## Lemniscate keep-out zone: limits and scaling

A circular via of radius $a$ lies in a linear elastic surface. Its stress is $\sigma_{rr}=-\sigma_{\phi\phi}=S_s(a/r)^2$ for $r\ge a$, with $S_s>0$ and tension positive. The angle $\theta$ is measured from the channel direction $x$, and the coordinate axes are taken as symmetry axes of the piezoresistive response, so shear $\sigma_{xy}$ does not contribute. Rotation gives $\sigma_{xx}=-\sigma_{yy}=S_s(a/r)^2\cos2\theta$. With $\Delta\mu/\mu=\Pi_L\sigma_{xx}+\Pi_T\sigma_{yy}$ and $\Pi=\Pi_L-\Pi_T$,

$$\frac{\Delta\mu}{\mu}=\Pi S_s\frac{a^2}{r^2}\cos2\theta .$$

### Dimensional analysis

The contour $|\Delta\mu/\mu|=\eta$ depends on one dimensionless group:

$$K=\frac{|\Pi|S_s}{\eta},\qquad r=a\sqrt{K|\cos2\theta|},\qquad r_{\max}=a\sqrt K .$$

The full curve is a pair of crossed lemniscates. Its four lobes enclose

$$A_0=\frac12\int_0^{2\pi}r^2\,d\theta=2a^2K,$$

a fraction $2/\pi$ of the circle $\pi r_{\max}^2$. The parts of the lobes at $r<a$ lie over the via, where the stress law does not apply. The silicon excluded outside the via is, for $K>1$,

$$A=\frac{a^2}{2}\int_0^{2\pi}\max(K|\cos2\theta|-1,\,0)\,d\theta
=2a^2\left[\sqrt{K^2-1}-\arccos\frac1K\right],$$

and $A=0$ for $K\le1$.

### Limits

For large $K$, expansion in $1/K$ gives

$$A=2a^2\left[K-\frac{\pi}{2}+\frac1{2K}+O(K^{-3})\right].$$

Relative to the annulus $\pi a^2(K-1)$, the excluded fraction is

$$\frac{A}{\pi a^2(K-1)}=\frac2\pi\left[1-\frac{\pi/2-1}{K}+O(K^{-2})\right].$$

Just above threshold, put $K=1+\delta$ and $t=\sqrt{K^2-1}$. Then $A=2a^2(t-\arctan t)$ and $t^2=2\delta+\delta^2$, so

$$A=\frac{2a^2}{3}(2\delta)^{3/2}\left[1-\frac{9\delta}{20}+O(\delta^2)\right].$$

The leading terms of the two limits intersect where $(2\delta)^{3/2}=3(1+\delta)$, at $K_\times=$ 3.31. This defines the crossover.

The excluded area $A/a^2$ is plotted against $K$ on logarithmic axes, together with the leading terms of the two limits. The full result follows the threshold term at small $K-1$, bends away below the intersection of the two terms, and approaches the linear term from below at large $K$. At $K_\times$ it is 0.57 of the value the two terms share.

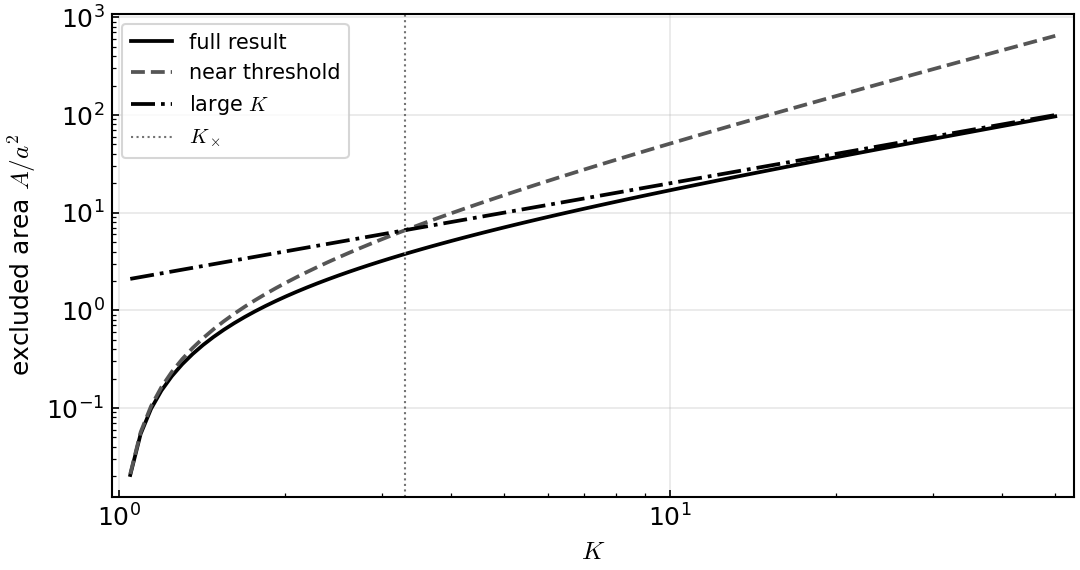

| Parameter varied | Zone vanishes | Crossover | Far regime |
|---|---|---|---|
| $S_s$ | $S_s\le\eta/\lvert\Pi\rvert$ | $K_\times\eta/\lvert\Pi\rvert$ | $A\simeq A_0\propto S_s$ |
| $\lvert\Pi\rvert$ | $\lvert\Pi\rvert\le\eta/S_s$ | $K_\times\eta/S_s$ | $A\simeq A_0\propto\lvert\Pi\rvert$ |
| $\eta$ | $\eta\ge\lvert\Pi\rvert S_s$ | $\lvert\Pi\rvert S_s/K_\times$ | $A\simeq A_0\propto1/\eta$ |
| $a$ | set by $K$ | none | $A\propto a^2$ at every $K$ |

### Matched p-channel pair

Let the limit $m=$ 0.5 percent apply to the difference between the relative mobility shifts of two devices with parallel channels and equal unstressed mobility. If both lie outside the contour $\eta$, their difference is at most $2\eta$. Points at $r_{\max}$ on perpendicular axes have opposite shifts and reach this bound. Arbitrary placement therefore requires $\eta=m/2$. If one device is remote enough to have zero shift, $\eta=m$ suffices.

The model takes assumed values $a=$ 2.5 µm, $S_s=$ 100 MPa and $|\Pi|=$ 1 GPa$^{-1}$.

| Quantity | Both near, $\eta=m/2$ | One remote, $\eta=m$ |
|---|---|---|
| $K$ | 40 | 20 |
| $r_{\max}$ (µm) | 15.8 | 11.2 |
| $A_0$ (µm²) | 500 | 250 |
| $A$ (µm²) | 481 | 231 |

Both cases lie above $K_\times$. For $\eta=m/2$, the zone vanishes at $S_s=$ 2.50 MPa and the crossover is at 8.27 MPa. Halving $\eta$ doubles $A_0$ and multiplies $r_{\max}$ by $\sqrt2$.